**Problem.** A torque-free classical rigid body serves as a model of C$_{70}$ as a prolate top. Its assumed principal moments are $I_1=I_2=$ 1.3 × 10⁻⁴³ kg m² and $I_3=$ 1.2 × 10⁻⁴³ kg m². At $t=0$ each body axis carries kinetic energy $k_BT/2$ with $T=$ 300 K, all components of the body angular momentum $\pi$ are positive, and the orientation matrix is $Q=1$. For a time $h=$ 0.5 ps:

1. Derive the five-rotation splitting step and compute $\pi(h)$ with it.
2. Find a splitting without time-step error for this top, and compute the error of part 1 for one step $h$ and for two steps $h/2$.

**Conventions.** $Q$ takes body components to space components, $\hat a\,v=a\times v$, and $R_k(\theta)=\exp(\theta\hat e_k)$ is a right-handed rotation. With $\omega_k=\pi_k/I_k$,

$$\dot\pi=\pi\times\omega,\qquad \dot Q=Q\hat\omega,\qquad H=\sum_k H_k,\quad H_k=\frac{\pi_k^2}{2I_k}.$$

**Solution**

**Student:** Euler's equations are nonlinear. Why should splitting them give plain rotations?

**Lecturer:** Keep $H_k$ alone. Then $\omega=(\pi_k/I_k)e_k$, and $\pi\times\omega$ has no component along $e_k$. So $\pi_k$ is constant, the equations become linear, and after time $t$

$$\pi\to R_k(\theta)^T\pi,\qquad Q\to QR_k(\theta),\qquad \theta=\frac{t\,\pi_k}{I_k}.$$

**Student:** One has a transpose and the other doesn't. That looks like a sign slip.

**Lecturer:** Test it on the space angular momentum: $Q\pi\to QR_kR_k^T\pi=Q\pi$. The opposite turns are what conserves it. Each map also keeps $Q$ orthogonal and $\lvert\pi\rvert$ fixed, and it is a Poisson map because it is a Hamiltonian flow. Compositions inherit all four properties. Writing $\varphi_k^t$ for the flow of $H_k$, take

$$\Phi_h=\varphi_1^{h/2}\varphi_2^{h/2}\varphi_3^{h}\varphi_2^{h/2}\varphi_1^{h/2}.$$

**Student:** Why is that second order? You have only added up the right total times.

**Lecturer:** The total times make it at least first order. Now let $\varphi^h$ be the exact flow and write $\Phi_h=\varphi^h+h^{p+1}C+\dots$ with $p\ge1$. The palindrome gives $\Phi_{-h}\Phi_h=1$, whose leading error term requires

$$\left[1+(-1)^{p+1}\right]C=0.$$

For $p=1$ this forces $C=0$, so the order is at least two.

**Student:** Then let's have numbers.

**Lecturer:** From $\pi_k^2/(2I_k)=k_BT/2$ we get $\pi_k=\sqrt{I_kk_BT}$:

- $\pi_1=\pi_2=$ 2.32 × 10⁻³² J s $=$ 220.038 $\hbar$
- $\pi_3=$ 2.23 × 10⁻³² J s $=$ 211.406 $\hbar$

The first angle is $h\pi_1/(2I_1)$, that is, (0.5 ps)(2.32 × 10⁻³² J s)/(2 × 1.3 × 10⁻⁴³ kg m²) = 0.04462 rad. Each later angle uses the updated $\pi$:

| Rotation | Axis | Time | Angle (rad) |
|---|---|---|---|
| 1 | 1 | $h/2$ | 0.04462 |
| 2 | 2 | $h/2$ | 0.04649 |
| 3 | 3 | $h$ | 0.09289 |
| 4 | 2 | $h/2$ | 0.04233 |
| 5 | 1 | $h/2$ | 0.04495 |

The result is $\pi(h)=$ (221.644, 218.461, 211.363) $\hbar$.

**Student:** But $\pi_3$ changed! With $I_1=I_2$, Euler's equation gives $\dot\pi_3=\pi_1\pi_2(1/I_2-1/I_1)=0$.

**Lecturer:** Correct, so that change is splitting error. Regroup the same energy:

$$H=\frac{\lvert\pi\rvert^2}{2I_1}+\left(\frac1{2I_3}-\frac1{2I_1}\right)\pi_3^2.$$

The first part leaves $\pi$ fixed, since $\pi\times\pi=0$, and turns $Q$ by $\exp(t\hat\pi/I_1)$. The second is a rotation about axis 3 at the rate $\Omega=(1/I_3-1/I_1)\pi_3$. Together:

$$\pi(t)=R_3(\Omega t)^T\pi(0),\qquad Q(t)=Q(0)\,e^{t\hat\pi(0)/I_1}R_3(\Omega t).$$

**Student:** That's still a splitting. Where did its error go?

**Lecturer:** Check the order of the two maps. Since $R_3^T\hat\pi R_3=\widehat{R_3^T\pi}$,

$$R_3\,e^{t\widehat{R_3^T\pi}/I_1}=e^{t\hat\pi/I_1}R_3,$$

so the flows commute. Differentiating $Q(t)$ then gives

$$\dot Q=Q\left[\frac{\hat\pi(t)}{I_1}+\Omega\hat e_3\right]=Q\hat\omega(t),$$

because $\pi_3/I_1+\Omega=\pi_3/I_3$. Likewise $\dot\pi=\pi\times\Omega e_3=\pi\times\omega$. The formula solves the full equations for any $t$.

**Student:** And for our top?

**Lecturer:** $\Omega h=$ 0.007146 rad, so the exact $\pi(h)$ is (221.605, 218.460, 211.406) $\hbar$. The matrix $Q(h)$ is a turn by $h\lvert\pi\rvert/I_1=$ 0.1526 rad about $\pi(0)$, multiplied on the right by $R_3(\Omega h)$.

The five-rotation error, as the length of the difference in $\pi$, is:

- one step $h$: 0.0579 $\hbar$
- two steps $h/2$: 0.0145 $\hbar$

Their ratio is 4.00, close to the factor 4 of an error proportional to $h^2$. For $I_1=I_2$, the regrouped step removes this error altogether.

The plot below shows the five-rotation error in $\pi(h)$ against the total time $h$, with the moments of inertia and the initial $\pi$ at $T=$ 300 K held fixed. On the logarithmic axes the two curves run nearly parallel: over the whole range shown, covering the same time with two half steps instead of one step lowers the error by a factor of about 4.

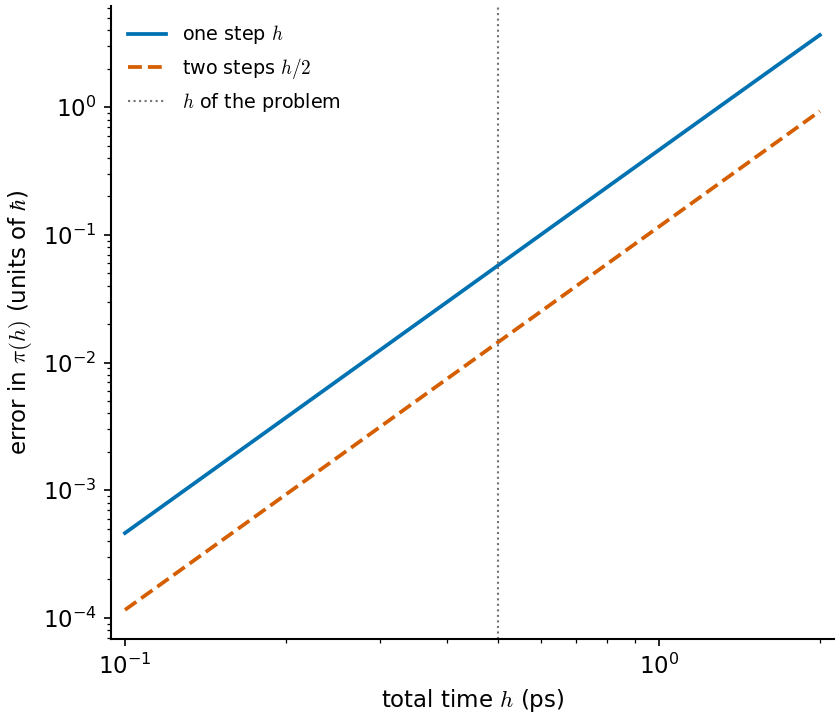

